# Henry constant and isosteric heat from grand-canonical fluctuations

**Problem.** A cell of volume $V$ containing a rigid adsorbent exchanges molecules with a gas at temperature $T$ and fugacity $f$. Express the Henry constant as an average over random placements of one molecule. Express the isosteric heat through the fluctuations of energy and particle number, and find its limit at zero loading. Evaluate both quantities for a model of methane on graphite.

## 1. Premises and conventions

Write $\beta=1/kT$, with $k$ the Boltzmann constant.

- **P1.** There is one species of rigid molecule, with classical position and orientation $x=(\mathbf r,\omega)$. The measure is $dx=d^3r\,d\omega$, where $d\omega$ is rotation invariant and normalised to 1, so that $\int dx=V$.
- **P2.** The adsorbent is a fixed external field in a cell of fixed volume. The potential energy $U=U_N(x_1,\dots,x_N)$ contains the molecule–solid and molecule–molecule terms and is independent of $T$. It vanishes for an isolated molecule far from the solid. Further, $U_0=0$ and $U_1=u(x)$.
- **P3.** The energy is stable: $U_N\ge -BN$ for some constant $B\ge0$. The function $u$ is finite on a set of nonzero measure. Where $U=+\infty$, both $e^{-\beta U}$ and $Ue^{-\beta U}$ are zero.
- **P4.** Momenta and internal states contribute a factor $\varphi(T)$ per molecule to the partition function, the same in the cell and in the gas.
- **P5.** The bulk gas is ideal.

The number $N$ counts all molecules in the cell (absolute loading). Heats are per molecule and positive when released on adsorption. Logarithms of dimensional quantities are taken in fixed units.

## 2. The ensemble in terms of fugacity

By P1 and P4 the canonical partition function is

$$Q_N=\frac{\varphi^N Z_N}{N!},\qquad Z_N=\int e^{-\beta U_N}\,dx_1\cdots dx_N,\qquad Z_0=1. \tag{1}$$

Define the fugacity $f$ and the activity $\lambda$ from the chemical potential $\mu$ by

$$\lambda=\beta f=\varphi\,e^{\beta\mu}. \tag{2}$$

In equilibrium the cell and the gas share $T$ and $\mu$, and hence $f$. The grand partition function $\Xi=\sum_N e^{\beta\mu N}Q_N$ and the average of a quantity $X$ become

$$\Xi=\sum_{N=0}^\infty\frac{\lambda^N Z_N}{N!},\qquad \langle X\rangle=\frac1\Xi\sum_{N=0}^\infty\frac{\lambda^N}{N!}\int X\,e^{-\beta U_N}\,dx_1\cdots dx_N. \tag{3}$$

For an ideal gas $U=0$ and $Z_N=V^N$, so $\beta pV=\ln\Xi=\lambda V$. Under P5 the fugacity therefore equals the pressure $p$.

P3 gives $Z_N\le(Ve^{\beta B})^N$ and $|U|e^{-\beta U}\le BNe^{\beta BN}+1/\beta$. The series for $\Xi$ and for the averages of $N$, $N^2$, $U$ and $UN$ are thus dominated by convergent exponential series, which justifies the termwise derivatives taken below. Since $\Xi=1$ at $\lambda=0$, these averages have power series in $\lambda$ about zero.

## 3. The Henry constant

Expanding numerator and denominator of (3) gives

$$\langle N\rangle=\frac{\lambda Z_1+\lambda^2Z_2+O(\lambda^3)}{1+\lambda Z_1+O(\lambda^2)}=\lambda Z_1+\lambda^2\,(Z_2-Z_1^2)+O(\lambda^3). \tag{4}$$

Let $\langle\,\cdot\,\rangle_0=V^{-1}\int(\,\cdot\,)\,dx$ be the unweighted average over positions and orientations of a single molecule in the otherwise empty cell. Placements that overlap the solid are included. Then $Z_1=V\langle e^{-\beta u}\rangle_0$, and with $\lambda=f/kT$,

$$\boxed{\langle N\rangle=K_Hf+O(f^2),\qquad K_H=\frac{V}{kT}\,\big\langle e^{-u/kT}\big\rangle_0.} \tag{5}$$

The Henry constant $K_H$ is here a number of molecules per unit fugacity. The interaction between molecules first enters through $Z_2$, so it does not affect $K_H$.

## 4. Fluctuation identities

Take $\lambda$ and $\beta$ as independent variables, and write

$$\operatorname{Var}N=\langle N^2\rangle-\langle N\rangle^2,\qquad \operatorname{Cov}(U,N)=\langle UN\rangle-\langle U\rangle\langle N\rangle.$$

Acting on the weight $\lambda^Ne^{-\beta U}$, the operator $\lambda\,\partial/\partial\lambda$ brings down a factor $N$, and $\partial/\partial\beta$ brings down a factor $-U$. In (3), differentiation of the sum gives the average of a product, and differentiation of $1/\Xi$ subtracts the product of the averages. Hence

$$\left(\frac{\partial\langle N\rangle}{\partial\ln\lambda}\right)_\beta=\operatorname{Var}N,\qquad \left(\frac{\partial\langle U\rangle}{\partial\ln\lambda}\right)_\beta=\operatorname{Cov}(U,N), \tag{6}$$

$$\left(\frac{\partial\langle N\rangle}{\partial\beta}\right)_\lambda=-\operatorname{Cov}(U,N). \tag{7}$$

For $\lambda>0$ both $N=0$ and $N=1$ have nonzero probability, so $\operatorname{Var}N>0$. The loading therefore rises strictly with $\lambda$ and can replace it as a variable. Dividing the two relations (6) gives

$$\left(\frac{\partial\langle U\rangle}{\partial\langle N\rangle}\right)_{T,V}=\frac{\operatorname{Cov}(U,N)}{\operatorname{Var}N}. \tag{8}$$

## 5. The isosteric heat

Define the isosteric heat as the enthalpy $h_g$ per molecule of the gas, less the total energy that the cell gains per molecule added:

$$q_{st}=h_g-\left(\frac{\partial\langle E\rangle}{\partial\langle N\rangle}\right)_{T,V}. \tag{9}$$

At fixed $N$ the mean energy is $-\partial\ln Q_N/\partial\beta$. By (1) it equals $Ne_0$ plus the mean potential energy, where $e_0=-d\ln\varphi/d\beta$ is the kinetic and internal energy of one molecule. Averaging over $N$ gives

$$\langle E\rangle=e_0\langle N\rangle+\langle U\rangle.$$

By P5 a gas molecule has energy $e_0$ and occupies a volume $kT/p$, so $h_g=e_0+kT$. The term $e_0$ cancels in (9), and (8) yields

$$\boxed{q_{st}=kT-\frac{\langle UN\rangle-\langle U\rangle\langle N\rangle}{\langle N^2\rangle-\langle N\rangle^2}.} \tag{10}$$

All four averages belong to one grand-canonical state $(f,V,T)$, and no expansion in the loading has been made.

**Agreement with the slope of an isostere.** By (6) and (7),

$$d\langle N\rangle=\operatorname{Var}N\;d\ln\lambda-\operatorname{Cov}(U,N)\,d\beta.$$

Along an isostere $d\langle N\rangle=0$, so $d\ln\lambda/d\beta=\operatorname{Cov}(U,N)/\operatorname{Var}N$. Since $\ln f=\ln\lambda-\ln\beta$,

$$kT^2\left(\frac{\partial\ln f}{\partial T}\right)_{\langle N\rangle}=-\left(\frac{\partial\ln f}{\partial\beta}\right)_{\langle N\rangle}=\frac1\beta-\frac{\operatorname{Cov}(U,N)}{\operatorname{Var}N}=q_{st}. \tag{11}$$

With $f=p$ this is the Clausius–Clapeyron form of the isosteric heat. The term $kT$, which in (10) came from the pressure–volume term of the gas, here comes from the factor $\beta$ in $\lambda=\beta f$.

## 6. The limit of zero loading

The empty cell contributes nothing to the sums for $N$, $N^2$, $U$ and $UN$. Their first-order terms come from $N=1$, where $N^2=N$ and $UN=U=u$. The products $\langle N\rangle^2$ and $\langle U\rangle\langle N\rangle$ are of second order. Therefore

$$\operatorname{Var}N=\lambda V\langle e^{-\beta u}\rangle_0+O(\lambda^2),\qquad \operatorname{Cov}(U,N)=\lambda V\langle u\,e^{-\beta u}\rangle_0+O(\lambda^2).$$

The factor $\lambda V$ cancels in (10), leaving

$$\boxed{q_{st}^0=\lim_{f\to0}q_{st}=kT-\frac{\langle u\,e^{-u/kT}\rangle_0}{\langle e^{-u/kT}\rangle_0}.} \tag{12}$$

Differentiating $\ln K_H=\ln\beta+\ln V+\ln\langle e^{-\beta u}\rangle_0$ reproduces the right-hand side, which gives the van 't Hoff relation

$$q_{st}^0=\frac{d\ln K_H}{d\beta}. \tag{13}$$

Equation (5) rests on P1–P4. The derivation of (10)–(13) from the definition (9) uses P5 as well, through $h_g=e_0+kT$.

## 7. Sampling error and excess quantities

Draw $M$ independent uniform placements and put $w_j=e^{-\beta u(x_j)}$. The estimator $\hat K_H=\beta V M^{-1}\sum_jw_j$ has mean $K_H$. Variances of independent terms add, so its relative standard error is

$$\frac{\delta K_H}{K_H}=\sqrt{\frac1M\left(\frac{\langle e^{-2\beta u}\rangle_0}{\langle e^{-\beta u}\rangle_0^2}-1\right)}. \tag{14}$$

Define the excess loading as $\langle N\rangle-\lambda V$, subtracting the ideal gas that would fill the geometric volume $V$. Its Henry constant follows from (5). For $\langle e^{-\beta u}\rangle_0>1$, define the corresponding heat as in (13):

$$K_{ex}=\beta V\big(\langle e^{-\beta u}\rangle_0-1\big),\qquad q_{ex}^0=\frac{d\ln K_{ex}}{d\beta}=kT-\frac{\langle u\,e^{-\beta u}\rangle_0}{\langle e^{-\beta u}\rangle_0-1}. \tag{15}$$

## 8. Numerical illustration: methane on graphite

**Model.** Methane is one spherical site, so the orientation average is trivial. The cell has area $A$ and spans the heights $0<z<H$ above the plane of the top carbon nuclei, so $V=AH$. The molecule moves in the Steele 10-4-3 potential

$$u(z)=2\pi n_s\varepsilon\sigma^2\left[\frac25\left(\frac\sigma z\right)^{10}-\left(\frac\sigma z\right)^4-\frac{\sigma^4}{3\Delta\,(z+b\Delta)^3}\right]. \tag{16}$$

Here $n_s$ is the number of carbon atoms per unit area of a layer, $\Delta$ is the layer spacing, and $\varepsilon$ and $\sigma$ are the methane–carbon Lennard-Jones parameters. We assume $\varepsilon/k$ = 64 K, $\sigma$ = 3.6 Å and the offset $b$ = 0.61. The results below are those of this model.

The compiled lattice constants of graphite are $a$ = 2.461 Å (Wikipedia) and $c$ = 6.7076 Å (Lebedeva 2016). Take honeycomb layers with two atoms per area $\sqrt3a^2/2$, and two layers per period $c$. Then $n_s=4/(\sqrt3a^2)$ = 38.1 nm⁻² and $\Delta=c/2$ = 3.354 Å.

**Reduction to quadratures.** Put $s=z/\sigma$ and $u=u_0\,g(s)$, where $g$ is the square bracket in (16) and $u_0=2\pi n_s\varepsilon\sigma^2$. Define

$$J_0=\int_0^{H/\sigma}e^{-\beta u_0g}\,ds,\qquad J_1=\int_0^{H/\sigma}g\,e^{-\beta u_0g}\,ds.$$

Then $\langle e^{-\beta u}\rangle_0=\sigma J_0/H$ and $\langle u\,e^{-\beta u}\rangle_0=u_0\sigma J_1/H$, so (5) and (12) become

$$\frac{K_H}{A}=\frac{\sigma J_0}{kT},\qquad q_{st}^0=kT-u_0\frac{J_1}{J_0}. \tag{17}$$

The excess quantities (15) follow on replacing $J_0$ by $J_0-H/\sigma$.

**Values.** Molar values are obtained with the Avogadro constant. At $T$ = 300 K the thermal energy is 2.49 kJ/mol and $\beta u_0$ = 6.62. The potential has its minimum of −11.5 kJ/mol at $z$ = 3.57 Å. The quadratures start at $s=1/2$, where $\beta u$ is 2610 and below which it rises further.

| Quantity | $H$ = 2 nm | $H$ = 4 nm |
|---|---|---|
| $J_0$ | 28.08 | 33.67 |
| $J_1$ | −13.82 | −13.82 |
| $\langle e^{-\beta u}\rangle_0$ | 5.05 | 3.03 |
| $K_H/A$ in mol m⁻² Pa⁻¹ | 4.05 × 10⁻¹² | 4.86 × 10⁻¹² |
| $q_{st}^0$ in kJ/mol | 10.63 | 9.279 |
| $K_{ex}/A$ in mol m⁻² Pa⁻¹ | 3.25 × 10⁻¹² | 3.26 × 10⁻¹² |
| $q_{ex}^0$ in kJ/mol | 12.63 | 12.62 |

Because $g$ decays as $s^{-3}$, both $J_1$ and $J_0-H/\sigma$ converge as $H\to\infty$, while $J_0$ grows linearly. The absolute heat thus tends to $kT$ in a very tall cell, whereas the excess quantities have limits set by the surface potential. In the table, doubling $H$ raises $K_H$ and lowers $q_{st}^0$, but changes $K_{ex}$ and $q_{ex}^0$ by less than 1%.

How much does the heat at zero loading depend on the height chosen for the cell? The plot shows $q_{st}^0$ and $q_{ex}^0$ against $H$ at $T$ = 300 K, with the potential (16) held fixed. The absolute heat falls toward $kT$ = 2.49 kJ/mol as molecules far from the surface make up more of the loading, while the excess heat stays near 12.6 kJ/mol.

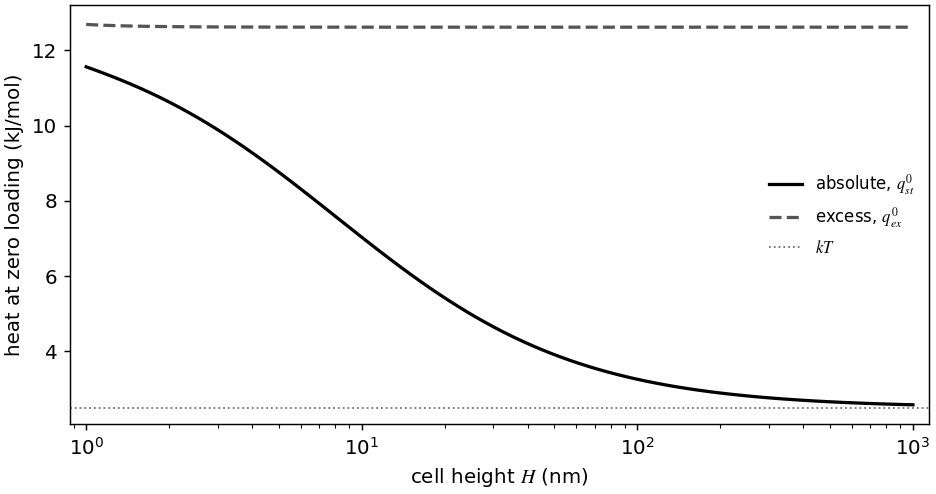

**Check and answer.** For the cell with $H$ = 2 nm, the difference quotient of $\ln K_H$ with respect to $\beta$ between 299 K and 301 K is 10.63 kJ/mol, in agreement with (13). By (14), 1000000 random insertions would give $K_H$ with a relative standard error of 0.30%. For this cell the model gives $K_H/A$ = **4.05 × 10⁻¹² mol m⁻² Pa⁻¹** and $q_{st}^0$ = **10.6 kJ/mol**.